# Series resistance and the set runaway

**Student:** A filament tip faces an electrode across a gap. Closing the gap by growth raises the field, and a higher field speeds growth. Why should a resistor in series stop that loop?

**Lecturer:** Because the gap also loses voltage as it closes. Take a model TiO₂ cell with these premises. The gap length is $g>0$, and closing means that $g$ decreases. The gap resistance is
$$R(g)=R_0\,e^{g/d},$$
with tunnelling decay length $d$ and a constant prefactor $R_0>0$. A constant resistance $R_s>0$ is in series, and the total voltage $V>0$ is held fixed. The mean gap field is
$$F=\frac{V_{\rm gap}}{g}=\frac{V}{g}\,\frac{R}{R+R_s}.$$
I will also use $x=g/d$, $\rho=R_0/R_s$ and $r=R/R_s=\rho e^{x}$.

**Student:** And the claim?

**Lecturer:** It has two parts.

1. At a gap $g$, a small closing raises the field if $R>R_s(g/d-1)$ and lowers it if $R<R_s(g/d-1)$.
2. Gaps of the second kind exist if and only if $R_s>e^2R_0$. They then fill one interval $g_-<g<g_+$, with $d<g_-<2d<g_+$. Below $g_-$ the field rises on closing again.

**Student:** So the resistance to compare with is not a fixed number?

**Lecturer:** No. The right-hand side $R_s(g/d-1)$ shrinks along with the gap. That is why the second part is needed.

## First derivation: the slope of the logarithm

**Lecturer:** Divide numerator and denominator of the voltage share by $R$ and take the logarithm:
$$\ln F=\ln V-\ln g-\ln\!\left(1+\frac{R_s}{R_0}e^{-g/d}\right).$$
Differentiate at fixed $V$:
$$\frac{d\ln F}{dg}=-\frac1g+\frac1d\,\frac{R_s}{R+R_s}.$$
The first term is the gain in field from a shorter gap. The second is the loss of gap voltage to the series resistor.

**Student:** The field rises on closing when this slope is negative, then?

**Lecturer:** Yes, since $g$ decreases. The slope is negative when
$$\frac{R_s}{R+R_s}<\frac dg .$$
All quantities are positive, so this is $R+R_s>R_sg/d$, or
$$R>R_s\left(\frac gd-1\right).$$
Reversing the inequality gives the falling field.

**Student:** You still have $R$ on one side and $g$ on the other, and they are tied together.

**Lecturer:** So insert the tie. The field rises on closing where
$$h(x)=\rho e^{x}-x+1$$
is positive, and falls where it is negative. We have $h'=\rho e^x-1$ and $h''=\rho e^x>0$. The minimum therefore lies at $x=\ln(1/\rho)$, with the value
$$h_{\min}=1-\ln(1/\rho)+1=2+\ln\rho .$$
It is negative if and only if $\rho<e^{-2}$, which is $R_s>e^2R_0$.

**Student:** And the order of the two edges?

**Lecturer:** When $\rho<e^{-2}$, we have $h(1)=\rho e>0$ and $h(2)=\rho e^2-1<0$, while $h\to\infty$ for large $x$. A strictly convex function has at most two zeros. One zero $x_-$ thus lies between 1 and 2, the other, $x_+$, lies above 2, and $h$ is negative between them. With $g_\pm=x_\pm d$, this is the second part.

## Second derivation: comparing two gaps

**Student:** I would trust it more if it did not hang on one derivative.

**Lecturer:** Then compare two states of the circuit. Let the gap close from $x$ to $x-\eta$, where $0<\eta<x$. The resistance ratio goes from $r$ to $re^{-\eta}$. The two fields are
$$F_1=\frac{V}{d\,x\,(1+1/r)},\qquad F_2=\frac{V}{d\,(x-\eta)(1+e^{\eta}/r)} .$$
The second is larger if and only if its denominator is smaller. After multiplication by $r$, that reads
$$(x-\eta)(r+e^{\eta})<x(r+1).$$
Expand, cancel $xr$ and collect the terms:
$$x(e^{\eta}-1)-\eta e^{\eta}<\eta r .$$
Division by $\eta$ gives
$$r>B(\eta),\qquad B(\eta)=x\,\frac{e^{\eta}-1}{\eta}-e^{\eta}.$$
This holds for a closing step of any size below $x$.

**Student:** To reach your criterion you must let $\eta$ go to zero. Is that not the derivative again?

**Lecturer:** A limit is needed, but a pair of inequalities supplies it. From $e^t\ge1+t$, used at $t=\eta$ and at $t=-\eta$, we get for $0<\eta<1$
$$1+\eta\le e^{\eta}\le\frac1{1-\eta},\qquad 1\le\frac{e^{\eta}-1}{\eta}\le\frac1{1-\eta}.$$
Hence
$$x-\frac1{1-\eta}\;\le\;B(\eta)\;\le\;\frac{x}{1-\eta}-1 .$$
Both bounds tend to $x-1$. If $r>x-1$, every sufficiently small closing raises the field. If $r<x-1$, every sufficiently small closing lowers it. Multiplying by $R_s$ restores $R$ against $R_s(g/d-1)$.

**Student:** Small steps at each gap are one thing. Does the field fall across a whole stretch?

**Lecturer:** Take a closed stretch of gaps with $r<x-1$ throughout. The continuous field has a minimum on it. That minimum cannot sit above the shortest gap, because a slightly shorter gap would have a lower field. It therefore sits at the shortest gap alone. The same argument with a maximum covers stretches where the field rises.

**Student:** Now find the interval without minimising $h$.

**Lecturer:** Use $e^t\ge1+t$ at $t=x-2$:
$$r=\rho e^2e^{x-2}\ge\rho e^2(x-1).$$
If $\rho e^2\ge1$, then $r\ge x-1$ for every $x>1$; for $x\le1$ this holds because $r>0$. No gap has a falling field. If $\rho e^2<1$, the gap $x=2$ has $r=\rho e^2<1=x-1$, so falling gaps exist.

They form one interval because $\rho e^x$ is convex and $x-1$ is linear: if the first lies below the second at two points, it does so at every point between. The interval contains $x=2$. It ends above $x=1$, where $r=\rho e>0$. It also ends at a finite upper edge, because $e^x>x^2/2$ gives $r>x$ for $x\ge2/\rho$. Both routes give the same two parts.

## Does the growth stop?

**Student:** A falling field is still a field. Why would growth stop rather than slow down?

**Lecturer:** The circuit alone does not decide that. Add a growth law: the closing speed is a continuous function of $F$, zero up to a threshold $F_{\rm th}$ and increasing above it. At either edge $r=x-1$, so the gap holds the share $r/(r+1)=(x-1)/x$ of the voltage, and
$$F_\pm=\frac{V}{d}\,\frac{x_\pm-1}{x_\pm^2}.$$
Let growth start at a gap above $g_+$ with a field above $F_{\rm th}$. The field first rises to $F_+$ and then falls. If $F_-<F_{\rm th}$, it meets the threshold at a gap $g_{\rm stop}$ between $g_-$ and $g_+$. The gap shrinks towards $g_{\rm stop}$ and cannot pass it.

**Student:** Put numbers in.

**Lecturer:** The decay length is 0.1 nm, the total voltage 1 V and the starting gap 1.5 nm. I assume $R_0=$ 100 Ω, $R_s=$ 10 kΩ and a threshold field of 0.6 V/nm. The results belong to this model cell. The condition $R_s>e^2R_0$ asks for more than 739 Ω, and it is met.

| Gap state | $g$ (nm) | $R$ (kΩ) | $R_s(g/d-1)$ (kΩ) | $F$ (V/nm) |
|---|---|---|---|---|
| start | 1.5 | 3.27 × 10⁵ | 140 | 0.667 |
| upper edge $g_+$ | 0.627 | 52.7 | 52.7 | 1.34 |
| rest $g_{\rm stop}$ | 0.315 | 2.33 | 21.5 | 0.600 |
| lower edge $g_-$ | 0.103 | 0.280 | 0.280 | 0.265 |

**Student:** I expected the turn at $R=R_s$, where the voltage is shared equally.

**Lecturer:** At $R=R_s$ the criterion gives equality for $g=2d$ alone. Here the field turns while $R$ is still 5.27 times $R_s$ and the gap holds a fraction 0.840 of the voltage. At a gap of many decay lengths, a small closing changes $R$ by a larger fraction than it changes $g$. A modest series share is then enough to turn the field.

**Student:** Then a higher voltage should shift the turn.

**Lecturer:** It does not. $V$ multiplies $F$ at every gap and drops out of the criterion, so $g_+$ and $g_-$ stay put. It does move the rest gap, and it can remove it. Setting $F_-=F_{\rm th}$ gives the limit
$$V_{\max}=F_{\rm th}\,d\,\frac{x_-^2}{x_--1},$$
which is 2.27 V here. Above it, from the same starting gap, the field exceeds the threshold at every gap down to contact, and the filament closes the gap completely.

The plot below shows the field against the gap at 1 V and at $V_{\max}$, with $d=$ 0.1 nm, $R_0=$ 100 Ω and $R_s=$ 10 kΩ held fixed. Read from right to left, as the gap closes, both curves turn down at $g_+$ and up again at $g_-$. The lower one crosses the threshold at $g_{\rm stop}$, while the upper one only touches it at $g_-$.

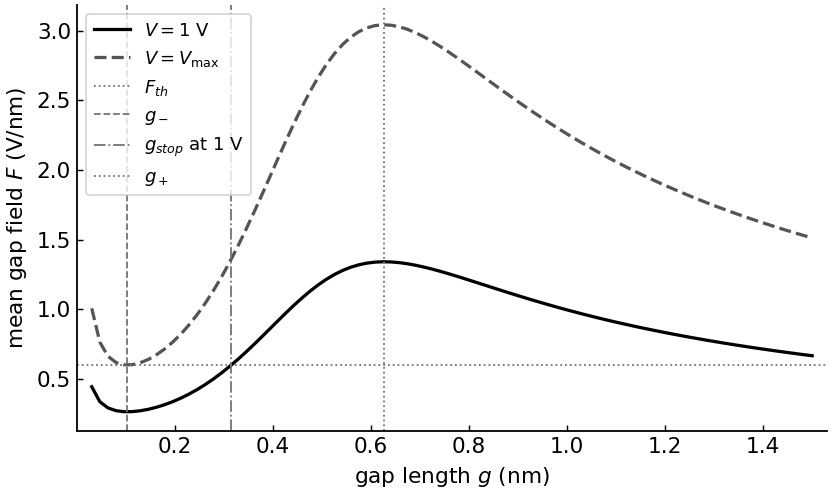

## What each route assumes

**Student:** Which premises do the two derivations share?

**Lecturer:** Both take a constant $R_s$, a fixed total voltage and a gap resistance that depends on $g$ alone, with constant $R_0$ and $d$. Both use one current through gap and resistor, so no charging current is included. Both use the mean field $V_{\rm gap}/g$. The growth law enters neither derivation; it serves the statement about stopping.

**Student:** And where do they differ?

**Lecturer:** The first assumes that $g$ varies continuously and that $\ln R$ has a derivative. The exponential enters its slope through $d\ln R/dg=1/d$. For another smooth $R(g)$, that derivative takes the place of $1/d$ in the slope formula.

The second assumes that a closing by $\eta d$ divides $R$ by $e^{\eta}$, whatever the starting gap. Its inequality $r>B(\eta)$ needs the two end states alone, so it also judges a tip that advances in finite jumps. To replace $B(\eta)$ by $x-1$, it must assume that arbitrarily small closings are possible.

**Student:** So for finite jumps I should test $r>B(\eta)$, and for smooth growth $R>R_s(g/d-1)$.

**Lecturer:** Yes. For smooth growth, test the lower edge too: the arrest requires $R_s>e^2R_0$ and a threshold field between $F_-$ and $F_+$.